\section*{The uniform-field assumption in the Johnson limit}

The Johnson limit joins two demands on a drift region of length $L$: a long region holds more voltage, and a short one is crossed faster. The limit is reached only if the field equals the critical field $E_c$ throughout the region when the voltage is highest. Ionised donors prevent this, and the correction follows from Gauss's law.

\subsection*{The limit as an upper bound}

The model is one-dimensional. The drift region extends from $x=0$ at the gate edge to $x=L$ at the drain contact, and the drain voltage is taken as the voltage across this region. Breakdown sets in when the largest field magnitude reaches $E_c$, whatever the doping or length. Carriers are assigned the saturated velocity $v_s$ throughout, and the transit time $L/v_s$ sets the cutoff frequency:
\begin{equation}
f_T=\frac{v_s}{2\pi L}.
\label{eq:ft}
\end{equation}
Let $F(x)$ be the magnitude of the field. Since $F\le E_c$ everywhere,
\begin{equation}
V_{\max}=\int_0^L F(x)\,dx\le E_cL,
\qquad
V_{\max}f_T\le\frac{E_cv_s}{2\pi}.
\label{eq:johnson}
\end{equation}

For power, take a class A stage with a resistive load line from $(0,I_{\max})$ to $(V_{\max},0)$, so the knee voltage is set to zero. The sinusoidal voltage and current amplitudes are $V_{\max}/2$ and $I_{\max}/2$, and the load resistance is $R_L=V_{\max}/I_{\max}$. The average output power is therefore
\begin{equation}
P=\frac{V_{\max}I_{\max}}{8}=\frac{V_{\max}^2}{8R_L},
\qquad
PR_Lf_T^2\le\frac18\left(\frac{E_cv_s}{2\pi}\right)^2.
\label{eq:power}
\end{equation}
If $L$ is chosen at each operating frequency $f$ so that $f_T=f$, the upper bound on power into a fixed $R_L$ falls as $1/f^2$.

\subsection*{Where the assumption enters}

The uniform field enters at one step: replacing $V_{\max}\le E_cL$ by $V_{\max}=E_cL$. Equation (\ref{eq:ft}) does not use the field profile, because the velocity has been set to $v_s$. The load-line algebra does not use it either. Dropping the assumption thus leaves the inequalities intact, but changes how closely a device of given doping can approach them.

\subsection*{The correction from donor charge}

Let the region contain a uniform density $N$ of ionised donors. At the corner $(V_{\max},0)$ of the load line the current is zero, and the region is taken as free of mobile carriers. With permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and elementary charge $q$, Gauss's law makes the $x$ component of the field rise at the rate $qN/\varepsilon$. The drain is positive, so this component is negative and its magnitude falls towards the drain:
\begin{equation}
\frac{dF}{dx}=-\frac{qN}{\varepsilon},
\qquad
F(x)=E_c-\frac{qN}{\varepsilon}x.
\label{eq:field}
\end{equation}
The peak lies at $x=0$ and equals $E_c$ at breakdown. The field reaches the drain contact without vanishing earlier if
\begin{equation}
L\le W,\qquad W=\frac{\varepsilon E_c}{qN}.
\label{eq:w}
\end{equation}
Integrating (\ref{eq:field}) gives
\begin{equation}
V_{\max}=E_cL-\frac{qNL^2}{2\varepsilon}=E_cL(1-\delta),
\qquad
\delta=\frac{qNL}{2\varepsilon E_c}=\frac{L}{2W}.
\label{eq:delta}
\end{equation}
Multiplication by $f_T$, and then use of the load line, yields
\begin{equation}
V_{\max}f_T=\frac{E_cv_s}{2\pi}(1-\delta),
\qquad
PR_Lf_T^2=\frac18\left(\frac{E_cv_s}{2\pi}\right)^2(1-\delta)^2.
\label{eq:corrected}
\end{equation}
To first order in the doping, the voltage-frequency product loses the fraction $\delta$, and the power at fixed $R_L$ loses $2\delta$. The full power loss is $2\delta-\delta^2$. If $I_{\max}$ is held fixed instead, $R_L$ falls with $V_{\max}$ and the power loses the fraction $\delta$.

\subsection*{What happens to the $1/f^2$ law}

Set $f_T=f$ again, and keep $N$ fixed while $L$ changes. Equation (\ref{eq:ft}) turns $\delta$ into a ratio of frequencies:
\begin{equation}
\delta=\frac{f_N}{f},
\qquad
f_N=\frac{qNv_s}{4\pi\varepsilon E_c}.
\label{eq:fn}
\end{equation}
At fixed $R_L$ the power is then proportional to $(1-f_N/f)^2/f^2$, and its logarithmic slope is
\begin{equation}
\frac{d\ln P}{d\ln f}=-2+\frac{2\delta}{1-\delta}.
\label{eq:slope}
\end{equation}
The slope tends to $-2$ at high frequency, where the region is short and contains little donor charge per unit area. It reaches zero at $f=2f_N$, which is the condition $L=W$. A longer region holds no more voltage, because at zero current the added length is undepleted and has no field. Below $2f_N$ the power at fixed $R_L$ therefore stays constant.

The $1/f^2$ law returns if the doping is scaled with the length. Equation (\ref{eq:delta}) contains $N$ and $L$ through their product, so a constant $NL$ keeps $\delta$ constant. The power is then reduced by the same factor at every frequency.

\subsection*{Size in a silicon model device}

The critical field is given as 0.3 MV/cm, and the static dielectric constant of silicon is 11.7 (300 K; compiled value, Ioffe Institute). The model device has an assumed saturated velocity of 10⁷ cm/s and an assumed donor density of 10¹⁶ cm$^{-3}$. Three assumed drift lengths are compared, with a load of 50 $\Omega$.

The uniform-field limit is
\begin{equation}
\frac{E_cv_s}{2\pi}=477\ \mathrm{V\,GHz}.
\end{equation}
The doping gives $W=1940$ nm and $f_N=4.10$ GHz. All three lengths are below $W$, so equation (\ref{eq:delta}) applies to each.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$L$ (nm) & $f_T$ (GHz) & $E_cL$ (V) & $V_{\max}$ (V) & $\delta$ (\%) & slope\\
\hline
250 & 63.7 & 7.50 & 7.02 & 6.44 & −1.86\\
500 & 31.8 & 15.0 & 13.1 & 12.9 & −1.70\\
1000 & 15.9 & 30.0 & 22.3 & 25.8 & −1.31\\
\hline
\end{tabular}
\end{center}

For the middle length, the voltage-frequency product drops to 416 V GHz. The power into the stated load drops from 0.562 W to 0.427 W. This is a loss of 24.1\%, while the first-order estimate $2\delta$ gives 25.8\%. The estimate is the larger of the two because it omits the term $-\delta^2$.

Below $2f_N=8.20$ GHz the power with donor charge stays level, while the uniform-field bound keeps climbing towards low frequency. Both are plotted against the operating frequency $f$, with $L$ chosen so that $f_T=f$ and with the donor density held at 10¹⁶ cm$^{-3}$ and the load at 50 $\Omega$; $E_c$, $\varepsilon_r$ and $v_s$ are those of the model device. Towards high frequency the two curves draw together.

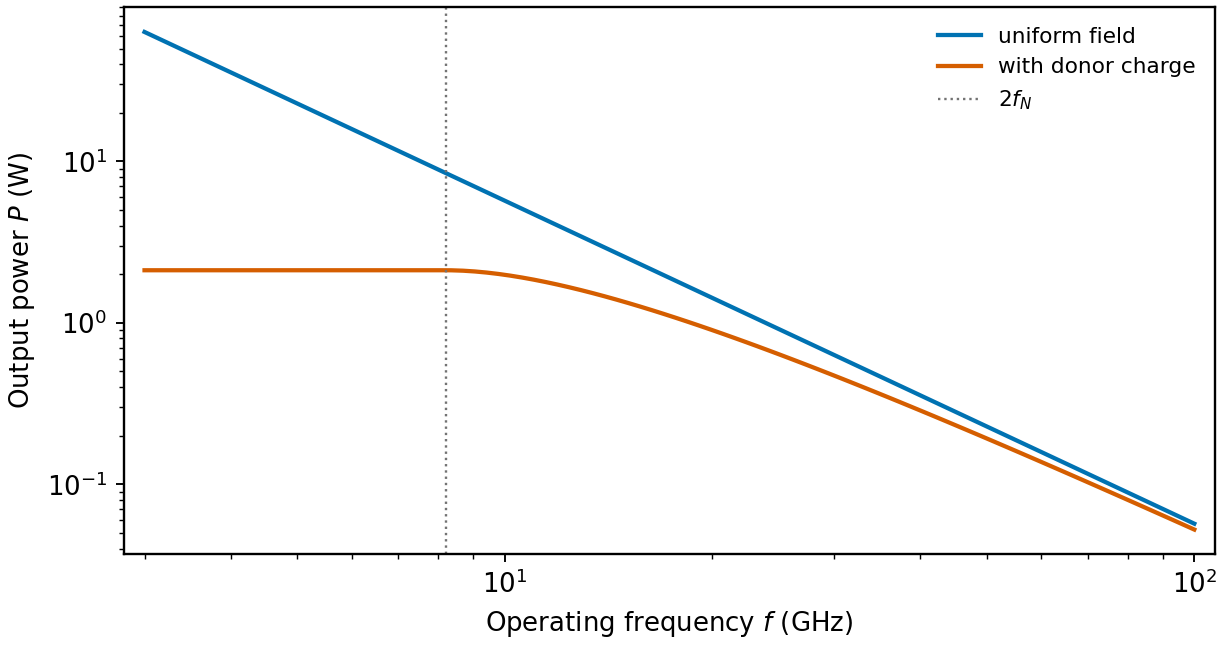

\subsection*{A doping budget}

Equation (\ref{eq:delta}) can be inverted for design. If the voltage-frequency product may lose at most a fraction $\eta$, with $\eta\le 1/2$ so that $L\le W$, the donor density must satisfy
\begin{equation}
N\le\frac{2\eta\varepsilon E_c}{qL}.
\label{eq:budget}
\end{equation}
For the middle length and a chosen allowance of 5\%, the ceiling is 3.88 × 10¹⁵ cm$^{-3}$, below the doping assumed for the model device. Halving $L$ doubles the permitted density, since the budget fixes the donor charge per unit area.